# Segment values of unitary group generators: notes on limits and scaling

**Conventions.** Orbital levels run from 1 to $n$. The generators are $E_{ij}=\sum_\sigma a^\dagger_{i\sigma}a_{j\sigma}$, with $\sigma=\pm\frac12$. The step $d_k$ is 0 for an empty level, 1 for a single electron that raises the spin by $\frac12$, 2 for a single electron that lowers it by $\frac12$, and 3 for a pair. $S_k$ and $N_k$ are the spin and electron number of levels 1 to $k$, and $b_k=2S_k$. Primes mark the bra.

Each level is coupled to its predecessors in the order $(S_{k-1},\frac12)S_k$, with Condon–Shortley coefficients. Creation operators stand in level order, lowest level leftmost, and a pair is $a^\dagger_{k\uparrow}a^\dagger_{k\downarrow}$. The pair $(N_k,S_k)$ fixes the irreducible representation of $U(k)$ at every level, so these states are Gelfand–Tsetlin states up to sign. All formulas below take $i<j$. The elements are real, so $E_{ji}$ follows by transposition.

The numerical setting is a Cr³⁺ dopant in a gate oxide, treated as a model shell of three electrons in five 3d orbitals.

## Note 1. Why the matrix element is a product

Below level $i$ nothing acts, so $d'_k=d_k$ there. Above level $j$ the steps also agree, because $E_{ij}$ is a spin scalar and later couplings leave its element unchanged. In between, the bra prefix holds one electron more than the ket prefix, and $\delta_k=b'_k-b_k=\pm1$ for $i\le k<j$.

The operator $a^\dagger_{i\sigma}$ is a spin-$\frac12$ tensor. The Wigner–Eckart theorem therefore gives, for the prefix up to $k$,
$$\langle S'_kM'|a^\dagger_{i\sigma}|S_kM\rangle=R_k\,\langle S_kM\,\tfrac12\sigma|S'_kM'\rangle .$$
An empty or doubly occupied level leaves $R_k=R_{k-1}$. A singly occupied level exchanges the order in which two spins $\frac12$ are coupled to $S_{k-1}$: the electron in level $k$ and the operator. The bra path selects one term of this recoupling, so $R_k=U_kR_{k-1}$ with
$$U_k=(-1)^{1+S_k+S'_{k-1}}\sqrt{(2S_k+1)(2S'_{k-1}+1)}\begin{Bmatrix}\frac12&S_{k-1}&S_k\\ \frac12&S'_k&S'_{k-1}\end{Bmatrix}.$$

Moving $a^\dagger_{i\sigma}$ and $a_{j\sigma}$ to their levels gives the sign $(-1)^\nu$, where $\nu=N_{j-1}-N_{i-1}$ is counted in the ket. Hence
$$\langle d'|E_{ij}|d\rangle=(-1)^\nu\,W_i\Big(\prod_{k=i+1}^{j-1}U_k\Big)W_j ,$$
with $U_k=1$ for empty and doubly occupied levels. The sign also factorises: each level from $i$ to $j-1$ contributes $-1$ per ket electron.

## Note 2. What the middle factor depends on

Put $x_k=2S_{k-1}+1=b_{k-1}+1$. Evaluating the 6j symbol gives six cases.

| $d_k\to d'_k$ | $\delta_{k-1}\to\delta_k$ | $U_k$ | $x_k$ |
|---|---|---|---|
| 1 → 1 | + → + | $1$ | $b_k$ |
| 2 → 2 | − → − | $1$ | $b_k+2$ |
| 1 → 1 | − → − | $\sqrt{x_k^2-1}/x_k$ | $b_k$ |
| 2 → 2 | + → + | $\sqrt{x_k^2-1}/x_k$ | $b_k+2$ |
| 1 → 2 | + → − | $-1/x_k$ | $b_k$ |
| 2 → 1 | − → + | $1/x_k$ | $b_k+2$ |

The first and third rows share the same steps and the same $b_k$ but differ in value. The factor thus needs $\delta_{k-1}$ as well, which the earlier steps supply. With $x_k=b_k+p$ and $p=0$ or 2, the third and fourth rows have the form $\sqrt{(b_k+p-1)(b_k+p+1)}/(b_k+p)$. The last two rows are flips of $\delta$, of size $1/(b_k+p)$.

## Note 3. Where the end factors come from

If $d_i=0$, the new electron is coupled just as the bra requires, and $W_i=1$. If $d_i$ is 1 or 2, the bra has a pair, and the needed step is the symmetry
$$\langle s\,m\,\tfrac12\,{-\sigma}|SM\rangle=(-1)^{\frac12-\sigma}(-1)^{S+\frac12-s}\sqrt{\tfrac{2S+1}{2s+1}}\;\langle SM\,\tfrac12\sigma|s\,m\rangle .$$
The pair contributes a second factor $(-1)^{\frac12-\sigma}$, which cancels the first. With $s=S_{i-1}$ and $S=S_i$,
$$W_i(1\to3)=-\sqrt{\frac{b_i+1}{b_i}},\qquad W_i(2\to3)=\sqrt{\frac{b_i+1}{b_i+2}} .$$

At the upper end, removal of a single electron gives $W_j=1$. Breaking a pair uses the same symmetry together with $\sum_\sigma\langle SM\frac12\sigma|s'\,M{+}\sigma\rangle^2$. This sum is independent of $M$ and equals $(2s'+1)/(2S+1)$. With $s'=S'_{j-1}$ and $S=S_j$,
$$W_j(3\to1)=-\sqrt{\frac{b_j}{b_j+1}},\qquad W_j(3\to2)=\sqrt{\frac{b_j+2}{b_j+1}} .$$

**Check by hand.** For $E_{13}$ between $d=(1,1,2)$ and $d'=(3,1,0)$ the factors are $W_1=-\sqrt2$, $U_2=\sqrt3/2$ and $W_3=1$, with $\nu=2$. The element is $-\sqrt{3/2}=$ −1.22. Expanding both states in determinants gives $-\sqrt{2/3}-\sqrt{1/6}$, the same number.

## Note 4. Dimensional analysis

$E_{ij}$ and every factor are pure numbers. A one-electron term $h_{ij}E_{ij}$ takes its energy scale from $h_{ij}$ alone. The product contributes a function of the integers $b_k$ and the steps. Orbital size, charge and energy cannot enter it.

## Note 5. Small and large spin at one level

For a recoupling with $S'_k=S_{k-1}$, the amplitude to keep $\delta$ is $\sqrt{1-1/x^2}$ and the flip has size $1/x$. Their squares add to 1.

- **Small limit, $x=1$.** The prefix is a singlet. Keeping $\delta$ has amplitude 0 and the flip has size 1.
- **Large limit.** Expansion in $1/x$ gives $\sqrt{1-1/x^2}=1-\dfrac{1}{2x^2}+O(x^{-4})$, while the flip falls as $1/x$.
- **Crossover.** Equal sizes require $x^2-1=1$, so $x=\sqrt2=$ 1.41. This lies between the integers 1 and 2, that is, between $S_{k-1}=0$ and $S_{k-1}=\frac12$.

| $x$ | flip | keep | $1-1/(2x^2)$ |
|---|---|---|---|
| 1 | 1 | 0 | 1/2 |
| 2 | 1/2 | 0.8660 | 0.8750 |
| 4 | 1/4 | 0.9682 | 0.9688 |

At $x=2$ the truncated expansion is too large by 1.0 percent.

The end factors approach 1 more slowly. $W_i(1\to3)$ and $W_j(3\to2)$ have size $1+1/(2b)+O(b^{-2})$; the other two roots have size $1-1/(2b)+O(b^{-2})$. For a fixed number of levels, with all spins growing together, an element with $f$ flips therefore scales as $x^{-f}$.

## Note 6. Long products: climbing spin

Let ket and bra both step up ($d=d'=1$) at $m$ successive open levels, starting from $b=B\ge1$ with $\delta=-1$. Empty and doubly occupied levels in between change nothing. The product telescopes:
$$P_m^2=\prod_{r=1}^{m}\frac{(B+r-1)(B+r+1)}{(B+r)^2}=\frac{B(B+m+1)}{(B+1)(B+m)}=1-\frac{m}{(B+1)(B+m)} .$$
The loss $1-P_m^2$ has two regimes:

- for $m\ll B$ it is $\dfrac{m}{B(B+1)}\Big(1-\dfrac mB+\dots\Big)$, linear in length;
- for $m\gg B$ it is $\dfrac{1}{B+1}\Big(1-\dfrac Bm+\dots\Big)$, saturated.

It reaches half of its final value at $m=B$. An arbitrarily long climb thus leaves a finite amplitude, $\sqrt{B/(B+1)}$.

The end can remove even this loss. Start with $1\to3$ at $b_i=B$, climb, and finish by removing an electron with $d_j=2$. The size of the whole element is
$$\sqrt{\frac{B+1}{B}}\;P_m=\sqrt{\frac{b_{j-1}+1}{b_{j-1}}},\qquad b_{j-1}=B+m .$$
The starting spin has cancelled except through the sum $B+m$. A single segment value does not show the scaling of the element.

## Note 7. Long products: level spin

Now let ket and bra alternate steps 1, 2, 1, 2, …, again with $\delta=-1$ and $B\ge1$. Each pair of levels contributes $\sqrt{1-1/x^2}$ with $x=B+1$, since the step 2 contributes 1. After $m$ pairs the amplitude is
$$\Big(1-\frac1{x^2}\Big)^{m/2}=e^{-m/m_*},\qquad m_*=-\frac{2}{\ln(1-x^{-2})}=2x^2-1+O(x^{-2}) .$$
The crossover from a nearly unchanged to an exponentially small product lies at $m\approx m_*$, which grows as the square of the spin. For the smallest case, $B=1$, it is $m_*=$ 6.95 pairs; the two leading terms give 7.

The climbing products of Note 6 flatten out at a finite amplitude, while the alternating products keep falling, more slowly for the larger starting spin. Both are plotted against the number of open levels, two per pair in the alternating run, with $B=1$ and $B=4$ held fixed and $\delta=-1$ at the start. The smooth curves guide the eye between the allowed values, which lie at whole numbers of levels or pairs.

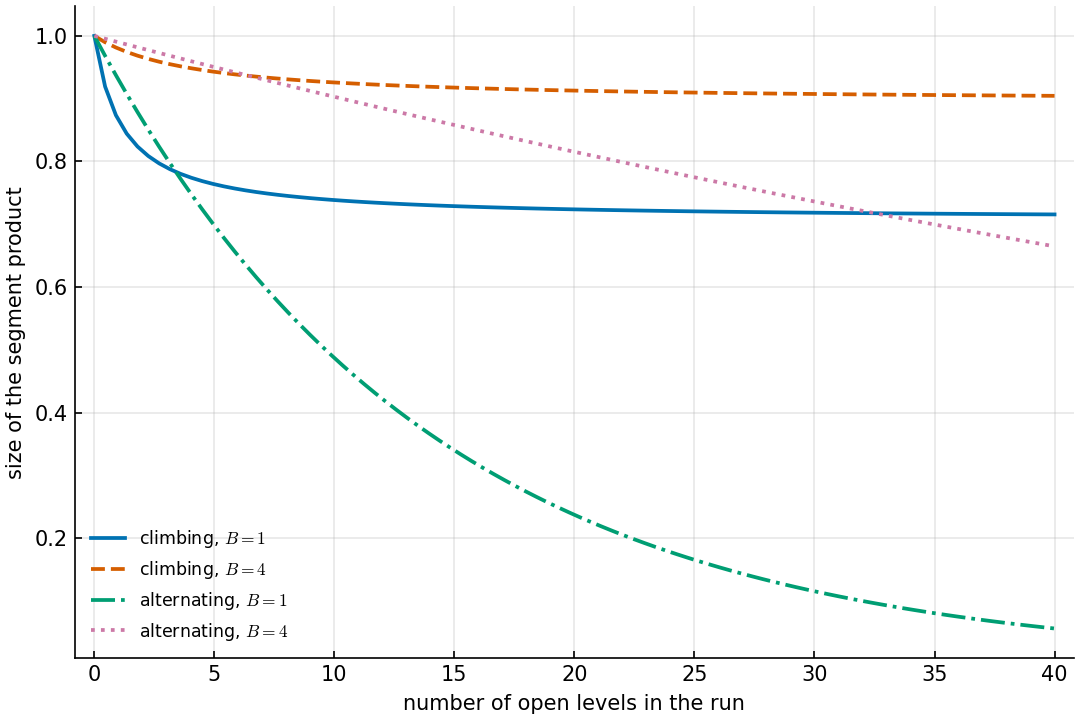

## Note 8. Where the 3d³ shell lies

A singly occupied middle level $k$ uses one ket electron, and level $j$ uses another. At most one of the three electrons lies below $k$, so $x_k$ is 1 or 2. The shell occupies the two integers on either side of the crossover in Note 5. The alternating run of Note 7 needs an electron at or below $i$, two in the run and one at $j$. That makes four, so this shell does not contain even one such pair.

Take $E_{15}$ on the two doublets with single electrons in levels 2, 3 and 5. Level 1 is empty and level 5 singly occupied in the ket, so both end factors are 1, and $\nu=2$. The products $U_2U_3$ are:

| ket | bra $(1,1,2,0,0)$ | bra $(1,2,1,0,0)$ |
|---|---|---|
| $(0,1,2,0,1)$ | $1\cdot\frac{\sqrt3}{2}$ | $(-1)\cdot\frac12$ |
| $(0,1,1,0,2)$ | $1\cdot(-\frac12)$ | $(-1)\cdot\frac{\sqrt3}{2}$ |

The rows are orthonormal: moving an electron from a singly occupied to an empty orbital preserves norms and overlaps.

## Note 9. From pure numbers to energies

Take the model Hamiltonian $H=\varepsilon E_{11}+t(E_{15}+E_{51})$, with the other orbital energies zero and electron repulsion left out. Assumed parameters are $\varepsilon=$ 2 eV and $t=$ 0.2 eV. The ket $|d\rangle=(0,1,2,0,1)$ and its image $E_{15}|d\rangle$ span a closed two-dimensional space with coupling $t$. The lower level lies below zero by
$$\Lambda=\frac{\varepsilon}{2}\left(\sqrt{1+\frac{4t^2}{\varepsilon^2}}-1\right).$$

- **Small $t/\varepsilon$:** $\Lambda=\dfrac{t^2}{\varepsilon}\Big(1-\dfrac{t^2}{\varepsilon^2}+\dots\Big)$.
- **Large $t/\varepsilon$:** $\Lambda=t-\dfrac{\varepsilon}{2}+\dfrac{\varepsilon^2}{8t}+\dots$
- **Crossover:** the two terms under the root are equal at $t=\varepsilon/2=$ 1 eV.

The chosen $t$ lies below the crossover. The model gives $\Lambda=$ 19.80 meV, against 20.00 meV from the leading term. In second order the two bras contribute in the ratio of their squared segment products, 3 to 1: 15 meV and 5 meV. The spin coupling divides the shift between the bras, while $t$ and $\varepsilon$ set its total.